# Appendix: Path-length straggling of ions slowed by elastic collisions

## 1. Premises and conventions

An ion of mass $M_1$ and kinetic energy $E$ moves through a target containing $N$ atoms of mass $M_2$ per unit volume. Its path length $R$ is the length measured along the trajectory from energy $E$ to rest. It is neither the depth below the surface nor the projection on the initial direction. The mean path length is $\bar R(E)$, and the straggling is the variance

$$
V(E)=\Delta R^2=\langle R^2\rangle-\bar R^2 .
$$

The derivation rests on the following premises.

1. The target is homogeneous and random, and successive collisions are statistically independent. On a short path element $\delta x$, an ion of energy $E$ transfers an energy between $T$ and $T+dT$ with probability $N\,\delta x\,d\sigma(E,T)$, to first order in $\delta x$.
2. The ion loses energy through elastic, nonrelativistic two-body collisions with free target atoms initially at rest. Energy loss to electrons is omitted.
3. The first two moments of $R$ are finite and vanish as $E\to0$. The functions $\bar R$ and $V$ are twice differentiable and increasing for $E>0$.
4. The integrals
$$
S(E)=\int T\,d\sigma,\qquad W(E)=\int T^2\,d\sigma
$$
are finite. Here $S$ is the stopping cross section and $W$ is the straggling cross section for energy loss.

If the total cross section $\int d\sigma$ diverges at small $T$, the integrals are first taken with a lower cutoff, which is then moved to zero. The moments of $R$ are assumed to converge in this limit.

For a centre-of-mass scattering angle $\theta$, conservation of energy and momentum gives

$$
T=\gamma E\sin^2\frac{\theta}{2},\qquad
\gamma=\frac{4M_1M_2}{(M_1+M_2)^2}.
$$

Hence $0\le T\le\gamma E$. The parameter $\gamma$ is the largest fraction of the ion's energy that one collision can transfer, and it serves below as the expansion parameter.

## 2. Equations for the moments

Let $F_n(E)=\langle R^n\rangle$, with $F_0=1$. Consider the first path element $\delta x$ of an ion that starts with energy $E$. Either a collision leaves it with energy $E-T$, or it keeps the energy $E$. In both cases the total path is $\delta x$ plus the path still to come. The position of a collision within the element affects terms of order $\delta x^2$ and higher. Therefore

$$
F_n(E)=N\delta x\int d\sigma\,\big\langle(\delta x+R)^n\big\rangle_{E-T}
+\Big(1-N\delta x\int d\sigma\Big)\big\langle(\delta x+R)^n\big\rangle_E+O(\delta x^2),
$$

where the subscript is the energy from which the remaining path is counted. To first order,

$$
\langle(\delta x+R)^n\rangle_E=F_n(E)+n\,\delta x\,F_{n-1}(E).
$$

In the collision term, which already carries a factor $\delta x$, the leading part $F_n(E-T)$ suffices. Cancelling $F_n(E)$, dividing by $\delta x$ and letting $\delta x\to0$ gives

$$
nF_{n-1}(E)=N\int d\sigma\,\big[F_n(E)-F_n(E-T)\big].
$$

The bracket is proportional to $T$ at small $T$, so the integral converges there when $\int T\,d\sigma$ does. This permits removal of the cutoff.

For $n=1$ and $n=2$ the equation reads

$$
1=N\int d\sigma\,D,\qquad D(E,T)=\bar R(E)-\bar R(E-T),
$$

$$
2\bar R(E)=N\int d\sigma\,\big[F_2(E)-F_2(E-T)\big].
$$

## 3. Equation for the variance

Insert $F_2=V+\bar R^2$ into the second equation. Since $\bar R(E-T)=\bar R(E)-D$,

$$
\bar R^2(E)-\bar R^2(E-T)=2\bar R(E)D-D^2 .
$$

The second moment equation becomes

$$
2\bar R(E)=N\int d\sigma\,[V(E)-V(E-T)]
+2\bar R(E)\,N\int d\sigma\,D-N\int d\sigma\,D^2 .
$$

By the first moment equation, the middle term on the right equals $2\bar R(E)$ and cancels the left side. What remains is

$$
\int d\sigma\,[V(E)-V(E-T)]=\int d\sigma\,[\bar R(E)-\bar R(E-T)]^2. \tag{A}
$$

No expansion in $\gamma$ has been made so far.

## 4. Leading order in $\gamma$

Let $F$ stand for $\bar R$ or $V$. Assume that there is a number $K$, independent of $E$ and $\gamma$, such that

$$
|F''(E')|\le K\,\frac{F'(E)}{E}\qquad\text{for }(1-\gamma)E\le E'\le E .
$$

This states that the slope of $F$ changes appreciably only over energy intervals comparable with $E$. Taylor's theorem then gives

$$
F(E)-F(E-T)=T\,F'(E)\,(1+\eta),\qquad
|\eta|\le\frac{KT}{2E}\le\frac{K\gamma}{2}.
$$

Applied to the first moment equation, this yields

$$
\bar R'(E)=\frac{1}{N S(E)}\,[1+O(\gamma)].
$$

Applied to both sides of (A), it yields

$$
S(E)\,V'(E)=W(E)\,\bar R'(E)^2\,[1+O(\gamma)].
$$

Substituting the first result into the second gives $V'=W/(N^2S^3)$ up to a relative correction of order $\gamma$. The bound on this correction is uniform in energy and the integrand is positive, so integration from $V(0)=0$ preserves the relative order:

$$
\boxed{\;\Delta R^2=\int_0^E\frac{W(E')}{N^2S(E')^3}\,dE'\;} \tag{B}
$$

to leading order. Since $T\le\gamma E$, one has $W\le\gamma E S$. The integrand is therefore at most $\gamma E'/[N S(E')]^2$, which displays the factor $\gamma$ carried by the straggling.

## 5. Power-law scattering

Now take the cross section

$$
d\sigma=C\,E^{-m}\,T^{-1-m}\,dT,\qquad 0<T\le\gamma E,\quad 0<m<1,
$$

where $C$ is independent of $E$ and $T$. The condition $m<1$ makes $\int T\,d\sigma$ converge at small $T$. Direct integration gives

$$
S=\frac{C\gamma^{1-m}}{1-m}\,E^{1-2m},\qquad
W=\frac{C\gamma^{2-m}}{2-m}\,E^{2-2m}.
$$

To leading order the mean path length is

$$
\bar R=\int_0^E\frac{dE'}{N S(E')}=\frac{1-m}{2m\,N C\,\gamma^{1-m}}\,E^{2m},
$$

where $m>0$ ensures convergence at the lower limit. The integrand of (B) is

$$
\frac{W}{N^2S^3}=\frac{(1-m)^3\,\gamma^{2m-1}}{(2-m)\,N^2C^2}\,E^{4m-1},
$$

because the powers of $\gamma$ combine as $(2-m)-3(1-m)=2m-1$ and those of $E$ as $(2-2m)-3(1-2m)=4m-1$. Integration gives

$$
\Delta R^2=\frac{(1-m)^3\,\gamma^{2m-1}}{4m(2-m)\,N^2C^2}\,E^{4m}.
$$

On division by $\bar R^2$, the quantities $N$, $C$ and $E$ cancel:

$$
\boxed{\;\frac{\Delta R^2}{\bar R^2}=\gamma\,\frac{m(1-m)}{2-m}\;} \tag{C}
$$

For $m=1/2$ this becomes

$$
\frac{\Delta R^2}{\bar R^2}=\frac{\gamma}{6}=\frac{2}{3}\,\frac{M_1M_2}{(M_1+M_2)^2}.
$$

The factor $m(1-m)/(2-m)$ vanishes at $m=0$ and $m=1$ and is positive between them. Its derivative vanishes where $m^2-4m+2=0$, whose root in the interval is $m=2-\sqrt2$. The maximum is $3-2\sqrt2$, so for every exponent in the interval the first-order result obeys

$$
\frac{\Delta R^2}{\bar R^2}\le(3-2\sqrt2)\,\gamma. \tag{D}
$$

## 6. Power-law result at finite $\gamma$

For the power law, equation (A) can be solved without expanding in $\gamma$. With $t=T/E$, the collision probability per unit path is

$$
N\,d\sigma=N C\,E^{-2m}\,t^{-1-m}\,dt,\qquad 0<t\le\gamma .
$$

Multiplying the initial energy by $\lambda$ leaves the statistics of the successive fractional losses unchanged and multiplies all path lengths by $\lambda^{2m}$. Consequently $\bar R=A E^{2m}$ and $V=B E^{4m}$, with $A$ and $B$ independent of $E$.

These functions satisfy the smoothness condition of Section 4. For $F\propto E^p$ with $p>0$,

$$
\frac{E\,|F''(E')|}{F'(E)}=|p-1|\left(\frac{E'}{E}\right)^{p-2}.
$$

If $\gamma\le1/2$, then $E'/E$ lies between $1/2$ and 1, and the right side is at most $4|p-1|$. This bound depends on neither $E$ nor $\gamma$.

Insertion in (A) gives

$$
\frac{\Delta R^2}{\bar R^2}=\frac{B}{A^2}=
\frac{\displaystyle\int_0^\gamma t^{-1-m}\,[1-(1-t)^{2m}]^2\,dt}
{\displaystyle\int_0^\gamma t^{-1-m}\,[1-(1-t)^{4m}]\,dt}.
$$

For small $\gamma$ the brackets reduce to $2mt$ and $4mt$. The ratio becomes

$$
\frac{4m^2\,\gamma^{2-m}/(2-m)}{4m\,\gamma^{1-m}/(1-m)}=\gamma\,\frac{m(1-m)}{2-m},
$$

in agreement with (C).

For $m=1/2$ the numerator is $\int_0^\gamma t^{1/2}dt=\tfrac23\gamma^{3/2}$. The denominator is $\int_0^\gamma(2t^{-1/2}-t^{1/2})\,dt=4\gamma^{1/2}-\tfrac23\gamma^{3/2}$. Hence

$$
\frac{\Delta R^2}{\bar R^2}=\frac{\gamma}{6-\gamma}\qquad(m=1/2). \tag{E}
$$

Its expansion starts with $\gamma/6$, and the next term is $\gamma^2/36$. For the same exponent $\bar R$ is proportional to $E$, so $D=AT$, and the first moment equation gives $\bar R=E/(NS)$ without an expansion in $\gamma$.

The plot below shows the relative variance divided by $\gamma$ as a function of the exponent $m$, from the first-order result (C) and from the ratio of integrals at $\gamma=1/2$ and $\gamma=1$. The first-order result is too low at small $m$ and too high as $m$ approaches 1, so the correction for finite $\gamma$ changes sign between these limits.

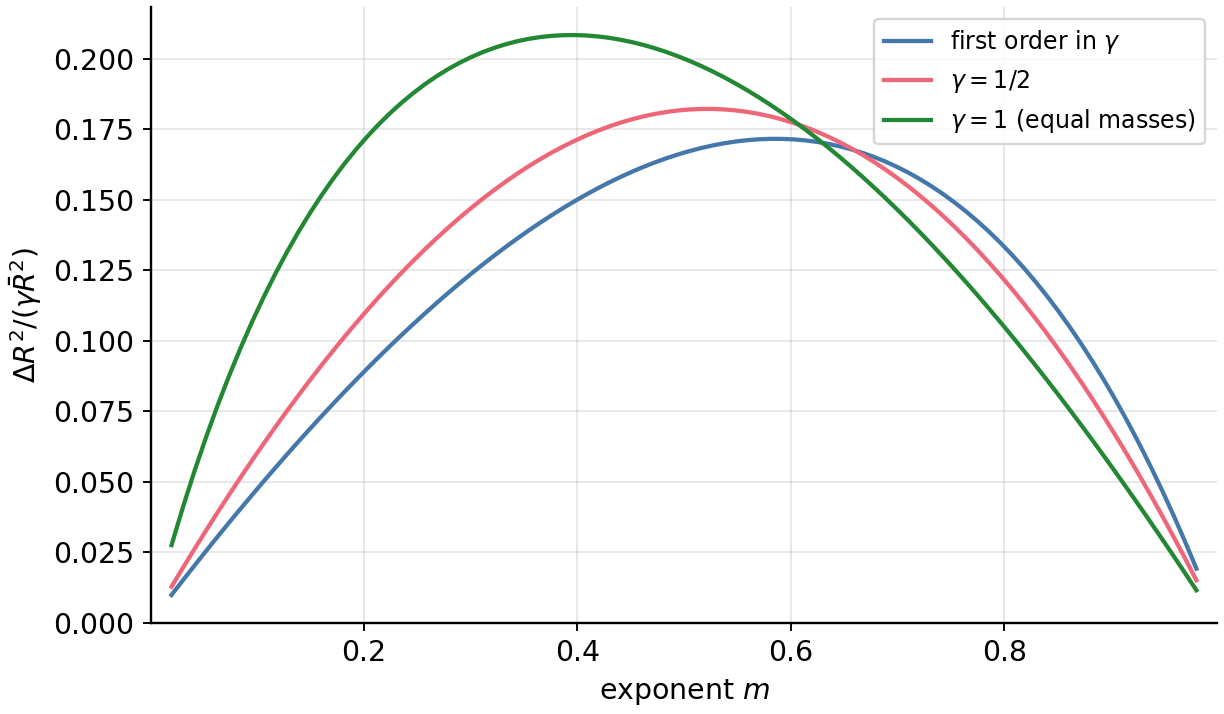

## 7. Numerical illustration: gold ions in a carbon layer

Consider Au ions of 200 keV in a carbon layer thick enough to contain the whole trajectory. The masses are $M_1=$ 196.97 amu and $M_2=$ 12.011 amu. The layer is a model target with an assumed exponent $m=1/2$, an assumed atomic density $N=$ 10²³ cm$^{-3}$ and an assumed stopping cross section $S=$ 2.5 × 10⁻¹³ eV cm$^2$. For this exponent $S$ does not depend on energy.

The masses give $\gamma=$ 0.2167. The energy loss per unit path is $NS=$ 2.50 keV/nm, and the mean path length is

$\bar R=E/(NS)=$ 80.0 nm.

The first-order result gives $\Delta R^2/\bar R^2=\gamma/6=$ 0.0361. Taking the square root,

$\Delta R/\bar R=$ 0.190, and $\Delta R=$ 15.2 nm.

The relative value follows from the masses and the exponent, whereas the two lengths also depend on the assumed $N$ and $S$. By (D), no other exponent between 0 and 1 would raise the first-order value of $\Delta R/\bar R$ above 0.193.

Equation (E) gives $\Delta R=$ 15.5 nm for the same model. Retaining the finite value of $\gamma$ thus increases the standard deviation of the path length by 1.9 percent.